\section*{Development noise in an exponential rate gradient}

\subsection*{Premises and conventions}

I follow one development path into the edge of a resist line. The coordinate $x\ge 0$ is the depth along this path, measured from the exposed region into the line. The front starts at $x=0$ at time $t=0$, and a larger $x$ means that more resist has been removed. My premises are these.

\begin{enumerate}
\item The front moves along its own path, and its speed is the local dissolution rate:
\begin{equation}
\frac{dx}{dt}=r(x)\,e^{\eta(x)},\qquad x(0)=0 .
\end{equation}
Here $r(x)>0$ is a continuous noise-free rate and $\eta(x)$ is the noise of its logarithm. The noise is frozen into the resist: it depends on position and not on time.

\item The noise has zero mean and is small. I write $\eta(x)=\varepsilon\,\zeta(x)$, where $\zeta$ has continuous sample paths, and keep the front displacement to first order in $\varepsilon$. The front variance below is the variance of this first-order displacement.

\item The covariance of the noise is short-ranged in depth. In the limit of zero range it is
\begin{equation}
\langle \eta(x)\eta(x')\rangle = S\,\delta(x-x') .
\end{equation}
Since $\eta$ is a pure number and $\delta$ has the unit of an inverse length, $S$ is a length. I take this limit after the linearisation, and I compute the effect of a finite range further down.

\item Different paths carry independent noise with the same statistics.

\item The acid profile is fixed before development begins. Its mean concentration in the edge is $c(x)=c_0e^{-x/\lambda}$, and the noise-free rate is proportional to it.
\end{enumerate}

A steady diffusion model gives the profile in the last premise. With diffusivity $D$, first-order loss constant $k$ and concentration $c_0$ held at $x=0$, the balance is $D\,c''=k\,c$. Its solutions are $e^{\pm x/\lambda}$ with $\lambda=\sqrt{D/k}$, and the one that stays bounded for $x\to\infty$ is $c_0e^{-x/\lambda}$. Proportionality of rate and concentration then gives
\begin{equation}
r(x)=R_0\,e^{-x/a},\qquad a=\lambda .
\end{equation}

I keep $r(x)$ general for the first steps, because the role of the gradient is then visible in the formula.

\subsection*{The front at fixed time}

The equation of motion separates. Dividing by the rate and integrating from the start to the front gives
\begin{equation}
G(x,\varepsilon)\equiv\int_0^x \frac{e^{-\varepsilon\zeta(y)}}{r(y)}\,dy = t .
\end{equation}
The left side is the time at which the front arrives at $x$. At fixed $t$ this equation defines the front position $x(\varepsilon)$ implicitly.

Let $X=x(0)$ be the noise-free depth, so that $G(X,0)=t$. The derivative $\partial G/\partial x$ at this point is $1/r(X)$, which is positive. The implicit function theorem therefore gives a differentiable $x(\varepsilon)$ near $\varepsilon=0$. Differentiating $G(x(\varepsilon),\varepsilon)=t$ at fixed $t$ yields
\begin{equation}
\frac{1}{r(X)}\,\frac{dx}{d\varepsilon}\bigg|_{0}
-\int_0^X\frac{\zeta(y)}{r(y)}\,dy=0 .
\end{equation}
I multiply by $\varepsilon\, r(X)$ and call the first-order displacement $\Delta(X)$:
\begin{equation}
\Delta(X)=r(X)\int_0^X\frac{\eta(y)}{r(y)}\,dy .
\end{equation}
A positive $\eta$ speeds the front up and moves it forward, as the sign requires. Since $\langle\eta\rangle=0$, I also have $\langle\Delta\rangle=0$. To first order, $X$ is thus the mean depth at time $t$.

For the exponential rate the displacement becomes
\begin{equation}
\Delta(X)=\int_0^X e^{-(X-y)/a}\,\eta(y)\,dy .
\end{equation}
Noise met at depth $y$ enters with a weight that decays with the distance $X-y$ travelled since.

I check this against a case that can be solved without linearisation. Take $\zeta(y)=y/b$ with a length $b$. The rate is then $R_0e^{-\kappa x}$ with $\kappa=1/a-\varepsilon/b$, and integration of the equation of motion gives
\begin{equation}
x(\varepsilon)=\frac{1}{\kappa}\ln(1+\kappa R_0t) .
\end{equation}
At $\varepsilon=0$ this is $X=a\ln(1+R_0t/a)$, so $R_0t=a(e^{X/a}-1)$. With $d\kappa/d\varepsilon=-1/b$, the derivative at $\varepsilon=0$ is
\begin{equation}
\frac{dx}{d\varepsilon}\bigg|_0
=\frac1b\left[aX-a^2\left(1-e^{-X/a}\right)\right].
\end{equation}
The weighted integral gives the same expression, since
\begin{equation}
e^{-X/a}\int_0^X\frac{y}{b}\,e^{y/a}\,dy
=\frac1b\left[aX-a^2+a^2e^{-X/a}\right].
\end{equation}

\subsection*{The variance}

I square the general displacement and average:
\begin{equation}
V(X)=\langle\Delta^2\rangle
=r(X)^2\int_0^X\!\!\int_0^X
\frac{\langle\eta(y)\eta(y')\rangle}{r(y)\,r(y')}\,dy\,dy' .
\end{equation}
With the delta covariance the integral over $y'$ sets $y'=y$, and one integral remains:
\begin{equation}
V(X)=S\,r(X)^2\int_0^X\frac{dy}{r(y)^2} .
\end{equation}
For the exponential rate this is
\begin{equation}
V(X)=S\,e^{-2X/a}\int_0^X e^{2y/a}\,dy
=S\,e^{-2X/a}\,\frac a2\left(e^{2X/a}-1\right),
\end{equation}
and multiplying out gives the result:
\begin{equation}
\boxed{\,V(X)=\frac{Sa}{2}\left[1-e^{-2X/a}\right]\,},
\qquad V(X)\to\frac{Sa}{2}\quad (X\to\infty).
\end{equation}

Squaring the weight doubles its exponent. The variance falls short of its limit by the fraction $f=e^{-2X/a}$, so a chosen shortfall $f$ is reached at
\begin{equation}
X_f=\frac a2\ln\frac1f .
\end{equation}

Two limits test the formula. For $X\ll a$ the bracket is $2X/a$ to first order, and $V=SX$. The same value follows for a uniform rate, where the ratio $r(X)/r(y)$ is 1. In that case the variance grows linearly without bound. Because $1-e^{-z}<z$ for $z>0$, the decreasing rate gives a smaller variance than the uniform rate at each depth $X>0$, for the same $S$.

If the rate instead increases as $e^{+x/a}$, I replace $a$ by $-a$ and find
\begin{equation}
V_{+}(X)=\frac{Sa}{2}\left[e^{2X/a}-1\right].
\end{equation}
This grows exponentially. The saturation therefore depends on the sign of the gradient: the front must run into slower resist.

In terms of time, $e^{X/a}=1+R_0t/a$, and the result reads
\begin{equation}
V=\frac{Sa}{2}\left[1-\left(1+\frac{R_0t}{a}\right)^{-2}\right].
\end{equation}

\subsection*{Why the variance saturates}

I differentiate the displacement with respect to $X$. The upper limit contributes $\eta(X)$, and the exponential contributes $-\Delta/a$:
\begin{equation}
\frac{d\Delta}{dX}=-\frac{\Delta}{a}+\eta(X) .
\end{equation}
The first term is a restoring term. A front that is ahead sits in slower resist and loses its lead, while a front that is behind sits in faster resist and catches up. The second term adds new noise.

The variance obeys a matching balance. From the boxed result, $dV/dX=S\,e^{-2X/a}$, and replacing the exponential by $1-V/(Sa/2)$ gives
\begin{equation}
\frac{dV}{dX}=S-\frac{V}{a/2} .
\end{equation}
Noise supplies variance at the rate $S$ per unit depth, and the gradient removes it at the rate $V/(a/2)$. The two cancel at $V=Sa/2$.

The loss of memory can be stated for a single path. Let the mean front advance from $X$ to $X+w$. Splitting the integral for $\Delta(X+w)$ at $X$ gives
\begin{equation}
\Delta(X+w)=e^{-w/a}\Delta(X)
+\int_X^{X+w}e^{-(X+w-y)/a}\,\eta(y)\,dy .
\end{equation}
The last integral uses noise from depths beyond $X$, which is uncorrelated with $\Delta(X)$. Hence
\begin{equation}
\langle\Delta(X)\Delta(X+w)\rangle=e^{-w/a}\,V(X) .
\end{equation}
An early displacement is forgotten over the depth $a$.

\subsection*{Arrival times do not saturate}

The fixed-time condition matters. At a fixed depth $X$ the first-order change of the arrival time is
\begin{equation}
\delta T(X)=-\int_0^X\frac{\eta(y)}{r(y)}\,dy=-\frac{\Delta(X)}{r(X)} .
\end{equation}
Its variance for the exponential rate is
\begin{equation}
\langle\delta T^2\rangle=\frac{V(X)}{r(X)^2}
=\frac{Sa}{2R_0^2}\left[e^{2X/a}-1\right],
\end{equation}
which grows without bound. The spread in position stays finite because the slowing front converts a growing spread in time into a bounded spread in depth.

\subsection*{Finite correlation length of the noise}

I now replace the delta function by a covariance of finite range:
\begin{equation}
\langle\eta(x)\eta(x')\rangle=\sigma^2e^{-|x-x'|/\xi},
\qquad
S=\int_{-\infty}^{\infty}\sigma^2e^{-|s|/\xi}\,ds=2\sigma^2\xi .
\end{equation}
Here $\sigma$ is the standard deviation of the log-rate at a point, and $\xi<a$ is the correlation length. I measure depths backwards from the front, $u=X-y$ and $u'=X-y'$. The double integral is symmetric in $u$ and $u'$, so I take twice the part with $u'=u+s$, $s>0$:
\begin{equation}
V_\xi(X)=2\sigma^2\int_0^X e^{-2u/a}
\left[\int_0^{X-u}e^{-qs}\,ds\right]du,
\qquad q=\frac1a+\frac1\xi .
\end{equation}
The inner integral is $[1-e^{-q(X-u)}]/q$. With $p=q-2/a=1/\xi-1/a$, the outer integral gives
\begin{equation}
V_\xi(X)=\frac{S}{1+\xi/a}
\left[\frac a2\left(1-e^{-2X/a}\right)
-\frac{e^{-2X/a}-e^{-qX}}{p}\right],
\end{equation}
where I used $2\sigma^2/q=S/(\xi q)=S/(1+\xi/a)$.

For $\xi\to0$ at fixed $S$, the prefactor tends to $S$. The last term vanishes, because its numerator lies between 0 and 1 while $p\to\infty$. The boxed result is recovered. At large depth the exponentials vanish and
\begin{equation}
V_\xi(\infty)=\frac{Sa}{2}\,\frac{1}{1+\xi/a} .
\end{equation}
The saturation survives a finite correlation length, and its level is lowered by the factor $1/(1+\xi/a)$.

\subsection*{From one path to an edge and a line}

Let an edge be sampled by two or more independent paths, $N$ in number, with displacements $\Delta_i$ and sample mean $\bar\Delta$. Since $\sum_i(\Delta_i-\bar\Delta)^2=\sum_i\Delta_i^2-N\bar\Delta^2$ and $\langle\bar\Delta^2\rangle=V/N$,
\begin{equation}
\left\langle\frac{1}{N-1}\sum_{i=1}^N(\Delta_i-\bar\Delta)^2\right\rangle
=\frac{NV-V}{N-1}=V .
\end{equation}
The expected sample variance along the edge is the single-path variance.

For a line developed from both sides, the width changes by $-(\Delta_{\mathrm L}+\Delta_{\mathrm R})$. If the two edges are independent and have the same mean depth, the cross term averages to zero and the width variance is twice the single-path variance $V$. I quote edge and width roughness as three standard deviations:
\begin{equation}
\mathrm{LER}=3\sqrt{V},\qquad \mathrm{LWR}=\sqrt{2}\;\mathrm{LER} .
\end{equation}

\subsection*{Numerical illustration: an ArF resist edge}

I take a model ArF resist edge whose acid tail has the decay length $\lambda=a=$ 8 nm. The other parameters are assumed: a rate $R_0=$ 10 nm/s at the start of the tail, a mean depth $X=$ 12 nm, a log-rate standard deviation $\sigma=$ 0.2 and a correlation length $\xi=$ 1 nm. The numbers below belong to this model.

The development time that brings the mean front to this depth is
\begin{equation}
t=\frac{a}{R_0}\left(e^{X/a}-1\right),
\end{equation}
which is 2.79 s. The noise strength $S$ is 0.0800 nm.

The saturated variance $Sa/2$ is 0.320 nm$^2$. At the chosen depth the boxed formula gives $V=$ 0.304 nm$^2$, which is 95.0\% of the saturated value. A shortfall of one tenth is reached at a depth of 9.21 nm. A uniform rate with the same $S$ would give $SX=$ 0.960 nm$^2$ at the same mean depth.

The plot below shows the front variance against the mean depth $X$, with $a=$ 8 nm, $\sigma=$ 0.2 and $\xi=$ 1 nm held fixed. The boxed $V$ starts along the uniform-rate line and then bends over towards $Sa/2$, while the line keeps rising. With the finite correlation length, $V_\xi$ starts with zero slope, curves upward at first, and then levels off below $Sa/2$.

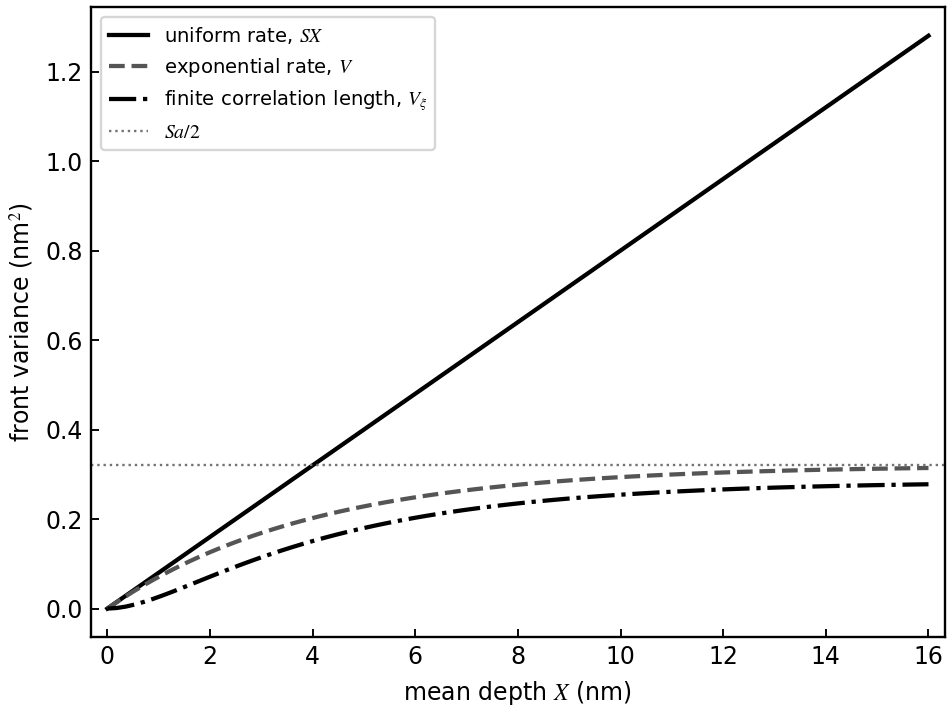

The standard deviation of the front is 0.551 nm, or 0.0689 in units of $a$. This corresponds to an edge roughness of 1.65 nm and, for two independent edges, a width roughness of 2.34 nm.

With the finite correlation length kept, the variance is $V_\xi=$ 0.266 nm$^2$. The edge roughness is then 1.55 nm and the width roughness 2.19 nm.